**Conventions.** A slab fills $-L\le x\le L$; $L$ is the half-thickness. Conductivity $k$, density $\rho$ and specific heat $c$ are constant, and $\alpha=k/(\rho c)$. There is no heat source and heat flows along $x$. The slab starts at the uniform temperature $T_i$. From $t=0$ both faces lose heat to a liquid at constant $T_\infty$, with constant coefficient $h>0$. Define

$$\theta=\frac{T-T_\infty}{T_i-T_\infty},\quad \xi=\frac{x}{L},\quad \mathrm{Fo}=\frac{\alpha t}{L^2},\quad \mathrm{Bi}=\frac{hL}{k}.$$

## Problem 1. Scaling

Write the heat problem in these variables and reduce it to half the slab.

**Solution.** The energy balance inside the slab and at the face $x=L$ reads

$$\rho c\,\frac{\partial T}{\partial t}=k\frac{\partial^2T}{\partial x^2},\qquad -k\frac{\partial T}{\partial x}=h(T-T_\infty).$$

Insert $T=T_\infty+(T_i-T_\infty)\theta$, $x=L\xi$ and $t=L^2\mathrm{Fo}/\alpha$:

$$\frac{\partial\theta}{\partial\mathrm{Fo}}=\frac{\partial^2\theta}{\partial\xi^2},\qquad \frac{\partial\theta}{\partial\xi}=-\mathrm{Bi}\,\theta\ \text{ at }\xi=1,\qquad \theta=1\ \text{ at }\mathrm{Fo}=0.$$

The face $\xi=-1$ obeys the mirrored condition.

Uniqueness: let $w$ be the difference of two solutions. It starts at zero. Multiply its heat equation by $w$ and integrate by parts:

$$\frac12\frac{d}{d\mathrm{Fo}}\int_{-1}^1w^2d\xi=-\int_{-1}^1\left(\frac{\partial w}{\partial\xi}\right)^2d\xi-\mathrm{Bi}\,[w(1)^2+w(-1)^2]\le0.$$

Hence $w=0$. The mirror image $\theta(-\xi,\mathrm{Fo})$ solves the same problem, so it equals $\theta(\xi,\mathrm{Fo})$. The solution is even, and the half-slab $0\le\xi\le1$ suffices, with

$$\frac{\partial\theta}{\partial\xi}=0\quad\text{at }\xi=0.$$

The midplane acts as an insulated wall. The scaled problem contains the single parameter $\mathrm{Bi}$, so $\theta$ is a function of $\xi$, $\mathrm{Fo}$ and $\mathrm{Bi}$.

## Problem 2. Separated solutions

Find the solutions $\theta=X(\xi)G(\mathrm{Fo})$ of the heat equation that meet both boundary conditions.

**Solution.** Divide the heat equation by $XG$:

$$\frac{G'}{G}=\frac{X''}{X}=-\lambda.$$

The left side depends on $\mathrm{Fo}$, the middle on $\xi$, so $\lambda$ is constant. Its sign follows from the boundary conditions. Multiply $-X''=\lambda X$ by $X^*$ and integrate by parts, with $X'(0)=0$ and $X'(1)=-\mathrm{Bi}\,X(1)$:

$$\lambda\int_0^1|X|^2d\xi=\int_0^1|X'|^2d\xi+\mathrm{Bi}\,|X(1)|^2.$$

The right side is real and non-negative. If it were zero, $X$ would be constant and vanish at $\xi=1$, hence vanish everywhere. So $\lambda>0$. Write $\lambda=z^2$ with $z>0$. The condition at $\xi=0$ removes the sine:

$$X=\cos z\xi,\qquad G=e^{-z^2\mathrm{Fo}}.$$

The face condition gives $z\sin z=\mathrm{Bi}\cos z$. Here $\cos z=0$ is impossible, since $z\sin z$ would then be nonzero. Division by $\cos z$ gives

$$z\tan z=\mathrm{Bi}.$$

## Problem 3. Where the roots lie

Show that $z\tan z=\mathrm{Bi}$ has one root $z_n$ in each interval $(n-1)\pi<z<(n-1)\pi+\pi/2$, $n=1,2,\dots$, and no other positive root.

**Solution.** In the stated interval $\tan z>0$ and

$$\frac{d}{dz}(z\tan z)=\tan z+\frac{z}{\cos^2z}>0.$$

The function rises from 0 to infinity, so it takes the value $\mathrm{Bi}$ once. In the remaining open intervals $\tan z<0$, and at multiples of $\pi$ it is zero; neither can give $\mathrm{Bi}>0$.

Two consequences serve later.

- Each $z_n$ grows with $\mathrm{Bi}$.
- Put $z_n=(n-1)\pi+y_n$ with $0<y_n<\pi/2$. Then $\tan y_n=\mathrm{Bi}/z_n$. Since $z_n$ grows with $n$, $y_n$ falls with $n$.

## Problem 4. Orthogonality and norm

Let $X_n=\cos z_n\xi$. Show that $\int_0^1X_mX_n\,d\xi=0$ for $m\ne n$, and find $N_n=\int_0^1X_n^2\,d\xi$.

**Solution.** Use $X_n''=-z_n^2X_n$ and integrate by parts twice:

$$(z_m^2-z_n^2)\int_0^1X_mX_n\,d\xi=\Big[X_mX_n'-X_nX_m'\Big]_0^1.$$

At $\xi=0$ both slopes vanish. At $\xi=1$ the bracket is $-\mathrm{Bi}\,X_mX_n+\mathrm{Bi}\,X_nX_m=0$. As $z_m\ne z_n$, the integral is zero.

For the norm, $\cos^2z\xi=\tfrac12(1+\cos2z\xi)$ gives

$$N_n=\frac12+\frac{\sin2z_n}{4z_n}=\frac{2z_n+\sin2z_n}{4z_n}.$$

The second term comes from the convective face. It vanishes for $z_n=n\pi-\pi/2$, the values for a face held at $T_\infty$.

## Problem 5. The series

Expand the initial state in the $X_n$ and write $\theta(\xi,\mathrm{Fo})$.

**Solution.** The $X_n$ are the eigenfunctions of a regular Sturm–Liouville problem. By the Sturm–Liouville expansion theorem they are complete for square-integrable functions on $0\le\xi\le1$. Write $1=\sum C_nX_n$ in the mean-square sense, multiply by $X_n$ and integrate:

$$C_n=\frac{1}{N_n}\int_0^1\cos z_n\xi\,d\xi=\frac{\sin z_n}{z_nN_n}=\frac{4\sin z_n}{2z_n+\sin2z_n}.$$

Give each term its decay factor:

$$\boxed{\theta=\sum_{n=1}^\infty C_n\,e^{-z_n^2\mathrm{Fo}}\cos z_n\xi,\qquad z_n\tan z_n=\mathrm{Bi}}$$

For $\mathrm{Fo}\ge\epsilon>0$ the exponentials make the series and its termwise derivatives converge uniformly, so the sum obeys the heat equation and both boundary conditions. As $\mathrm{Fo}\to0$ the mean-square distance from the initial state,

$$\int_0^1(\theta-1)^2d\xi=\sum_nC_n^2N_n\left(1-e^{-z_n^2\mathrm{Fo}}\right)^2,$$

tends to zero, because $\sum C_n^2N_n=1$ converges.

The sign of $C_n$ is that of $\sin z_n$, which is $(-1)^{n-1}$. First roots and coefficients:

| $\mathrm{Bi}$ | $z_1$ | $C_1$ | $\sin z_1/z_1$ |
|---|---|---|---|
| 1/10 | 0.311 | 1.02 | 0.984 |
| 1 | 0.860 | 1.12 | 0.881 |
| 5 | 1.31 | 1.24 | 0.736 |
| 10 | 1.43 | 1.26 | 0.693 |

## Problem 6. Weak and strong cooling

(a) Find the limit $\mathrm{Bi}\to0$ at fixed $\mathrm{Bi}\,\mathrm{Fo}>0$. (b) Find the limits of $z_n$ and $C_n$ for $\mathrm{Bi}\to\infty$. (c) Show that $C_1>1$ and $z_1^2<\mathrm{Bi}$ for every $\mathrm{Bi}>0$.

**Solution.** (a) For small $z$, $z\tan z=z^2+z^4/3+\dots$, so

$$z_1^2=\mathrm{Bi}-\frac{\mathrm{Bi}^2}{3}+\dots,\qquad C_1=1+\frac{z_1^2}{6}+\dots=1+\frac{\mathrm{Bi}}{6}+\dots$$

For $n\ge2$, $|C_n|\le2/z_n<1$ and $z_n>(n-1)\pi$. At fixed $\mathrm{Bi}\,\mathrm{Fo}$, $\mathrm{Fo}\to\infty$, and these terms sum to zero in the limit. What remains is

$$\theta\to e^{-\mathrm{Bi}\,\mathrm{Fo}}=\exp\left(-\frac{ht}{\rho cL}\right),$$

the cooling law of a slab at uniform temperature.

(b) $\tan z_n\to\infty$ forces $z_n\to(2n-1)\pi/2$. There $\sin2z_n\to0$, so

$$C_n\to\frac{4(-1)^{n-1}}{(2n-1)\pi}.$$

(c) On $0<z<\pi/2$, $\tan z>z$, so $\mathrm{Bi}=z_1\tan z_1>z_1^2$. For the coefficient, let $C(z)=4\sin z/(2z+\sin2z)$. Differentiate its logarithm:

$$\frac{d\ln C}{dz}=\cot z-\frac{2\cos^2z}{z+\sin z\cos z}=\frac{z-\sin z\cos z}{z\tan z+\sin^2z}.$$

The numerator is $z-\tfrac12\sin2z>0$. As $C\to1$ for $z\to0$, $C_1=C(z_1)>1$.

An upper bound on this slope is needed below. From $\sin u\ge u-u^3/6$ the numerator is at most $2z^3/3$. From $\tan z\ge z+z^3/3$ and $\sin^2z\ge z^2-z^4/3$ the denominator is at least $2z^2$. Hence

$$0<\frac{d\ln C}{dz}\le\frac z3,\qquad 0<z<\frac\pi2.$$

## Problem 7. Heat released

Let $Q(t)$ be the heat given to the liquid up to time $t$, and $Q_0=\rho cV(T_i-T_\infty)$ for slab volume $V$. Find $Q/Q_0$, its one-term form and a bound on the error of that form.

**Solution.** Energy conservation ties $Q$ to the mean temperature:

$$\frac{Q}{Q_0}=1-\int_0^1\theta\,d\xi=1-\sum_nD_ne^{-z_n^2\mathrm{Fo}},\qquad D_n=C_n\frac{\sin z_n}{z_n}.$$

Eliminate the sines with $\tan z_n=\mathrm{Bi}/z_n$:

$$D_n=\frac{2\,\mathrm{Bi}^2}{z_n^2(z_n^2+\mathrm{Bi}^2+\mathrm{Bi})}>0.$$

Also $D_n=C_n^2N_n$, so Parseval's identity for the function 1 gives $\sum D_n=1$. Thus $Q=0$ at the start.

Check by the face flux: the $n$th term of the mean falls at the rate $z_n^2D_n=C_nz_n\sin z_n$ times its exponential. The convective loss supplies $\mathrm{Bi}\,C_n\cos z_n$. The root condition makes them equal.

Keep $n=1$, and let $\Theta_1=C_1e^{-z_1^2\mathrm{Fo}}$ be the one-term centre value:

$$\boxed{\frac{Q}{Q_0}\approx1-\Theta_1\frac{\sin z_1}{z_1}}$$

The dropped terms are positive, and each decays at least as fast as the second. The one-term form therefore exceeds the series value of $Q/Q_0$ by at most

$$(1-D_1)\,e^{-z_2^2\mathrm{Fo}}.$$

## Problem 8. Error of one term at the centre

Bound the error of $\theta(0,\mathrm{Fo})\approx\Theta_1$ for all $\mathrm{Bi}>0$ and $\mathrm{Fo}\ge1/5$.

**Solution.** Let $\Theta_n=|C_n|e^{-z_n^2\mathrm{Fo}}$. At the centre

$$\theta(0,\mathrm{Fo})=\Theta_1-\Theta_2+\Theta_3-\dots$$

*The terms fall.* In $|C_n|=4\sin y_n/(2z_n+\sin2z_n)$ the numerator falls with $n$, by Problem 3. The denominator does not fall, since $2z+\sin2z$ has slope $2+2\cos2z\ge0$. The exponentials fall too. By the alternating-series theorem

$$\Theta_1-\Theta_2<\theta(0,\mathrm{Fo})<\Theta_1.$$

One term overestimates the centre temperature difference, by less than $\Theta_2$.

*Reduction to one instant.* $\Theta_2/\Theta_1$ contains $e^{-(z_2^2-z_1^2)\mathrm{Fo}}$ and falls with $\mathrm{Fo}$. Its largest value for $\mathrm{Fo}\ge1/5$ is at $\mathrm{Fo}=1/5$.

*Lower bound on the first term.* At $\mathrm{Fo}=1/5$, Problem 6 gives

$$\frac{d}{dz}\left(\ln C-\frac{z^2}{5}\right)\le\frac z3-\frac{2z}5<0.$$

So $\Theta_1$ falls as $z_1$ grows, and stays above its limit at $z_1=\pi/2$:

$$\Theta_1>\frac4\pi e^{-\pi^2/20},$$

which equals 0.777.

*Upper bound on the second term.* With $z_2=\pi+y$,

$$\Theta_2=\frac{4\sin y}{D}\,e^{-(\pi+y)^2/5},\qquad D=2(\pi+y)+\sin2y.$$

Its logarithmic slope is

$$s(y)=\cot y-\frac{4\cos^2y}{D}-\frac{2(\pi+y)}5.$$

This slope falls with $y$:

$$s'(y)=-\frac1{\sin^2y}-\frac25+\frac{4\sin2y}{D}+\frac{16\cos^4y}{D^2}\le-\frac75+\frac2\pi+\frac4{\pi^2}<0,$$

because $D\ge2\pi$. So $\Theta_2$ has a single maximum, at the root of $s$. The root is $y=$ 0.499, and the maximum is 0.0166.

*Result.* Let $r$ be the ratio of the two bounds. Then

$$0<\frac{\Theta_1-\theta(0,\mathrm{Fo})}{\theta(0,\mathrm{Fo})}<\frac r{1-r},\qquad \mathrm{Fo}\ge\frac15.$$

The right side is 2.2 percent, whatever the value of $\mathrm{Bi}$. The bound concerns the centre.

## Problem 9. A thick slab cooled in water

A model semiconductor slab, 40 mm thick, is at 360 K when water at 290 K begins to cool both faces. Heat loss at the rim is left out of the model. Assumed parameters: $k=$ 100 W/(m K), $\rho=$ 2300 kg/m³, $c=$ 800 J/(kg K), $h=$ 4000 W/(m² K).

(a) Find $\mathrm{Bi}$, $z_1$ and $C_1$. (b) Find the centre temperature and the released heat fraction after 2 s. (c) When does the one-term centre temperature reach 300 K, and what are the face temperature and released heat then? (d) How far could a larger $h$ shorten this time?

**Solution.** (a) The half-thickness is $L=$ 20 mm. Then

- $\mathrm{Bi}=hL/k=$ 0.800;
- $\alpha=k/(\rho c)=$ 54.3 mm²/s;
- $L^2/\alpha=$ 7.36 s.

The root condition gives $z_1=$ 0.7910 and $z_2=$ 3.374. The coefficients are $C_1=$ 1.102 and $C_2=$ −0.1282.

(b) After 2 s, $\mathrm{Fo}=$ 0.272, which is above $1/5$. The centre values are

| Terms kept | $\theta(0,\mathrm{Fo})$ | $T$ in K |
|---|---|---|
| one | 0.929 | 355.05 |
| two | 0.924 | 354.65 |

By Problem 8 the series value lies between the two rows. The one-term heat fraction is

$$\frac Q{Q_0}\approx1-\Theta_1\frac{\sin z_1}{z_1},$$

or 0.165. By Problem 7 it is too large by at most 4.4 × 10⁻⁴.

(c) The target is $\theta_a=(T_a-T_\infty)/(T_i-T_\infty)=$ 0.143. Solve $\Theta_1=\theta_a$ for the time:

$$t_a=\frac{L^2}{\alpha z_1^2}\ln\frac{C_1}{\theta_a}.$$

This gives $\mathrm{Fo}=$ 3.26 and $t_a=$ 24.0 s. One term overestimates the centre temperature, so the series value at $t_a$ is already below 300 K.

In the one-term profile the face has $\theta=\theta_a\cos z_1$, hence a temperature of 297.0 K. The heat fraction is $1-\theta_a\sin z_1/z_1=$ 0.872. With $Q_0/A=2\rho cL(T_i-T_\infty)$ per area $A$ of one face, both faces together release 449 J per cm² of slab area.

The uniform-temperature law of Problem 6 would give $(\rho cL/h)\ln(1/\theta_a)=$ 17.9 s. It is shorter than $t_a$ because $z_1^2<\mathrm{Bi}$ and $C_1>1$: the law omits the internal resistance.

(d) Regard $t_a$ as a function of $z=z_1$, which grows with $h$. Its slope has the sign of

$$z\frac{d\ln C}{dz}-2\ln\frac{C}{\theta_a}<\frac{\pi^2}{12}-2\ln\frac1{\theta_a}<0.$$

The first step uses the slope bound of Problem 6 and $C>1$; the second holds for the present $\theta_a$. So $t_a$ falls as $h$ grows, towards the limit $z_1=\pi/2$, $C_1=4/\pi$:

$$t_{\min}=\frac{4L^2}{\pi^2\alpha}\ln\frac{4}{\pi\theta_a}.$$

This is 6.53 s. In this model, stronger water flow cannot bring the one-term cooling time below that value; at fixed $\theta_a$ the limit scales as $L^2/\alpha$.

As $h$ grows, the one-term cooling time levels off at $t_{\min}$, while the uniform-temperature law keeps falling; at small $h$ the two nearly coincide. Plotted against $h$ are both times for cooling from 360 K to 300 K in water at 290 K, with the thickness of 40 mm and the values of $k$, $\rho$ and $c$ above held fixed.

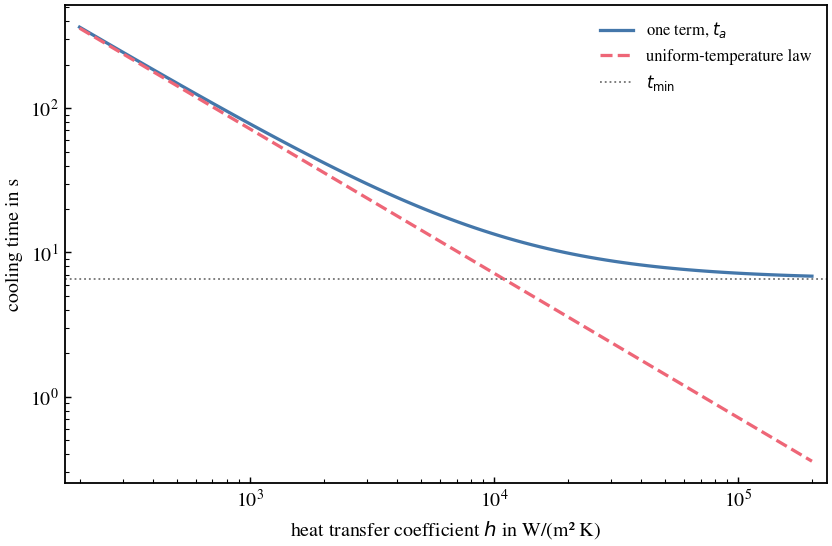

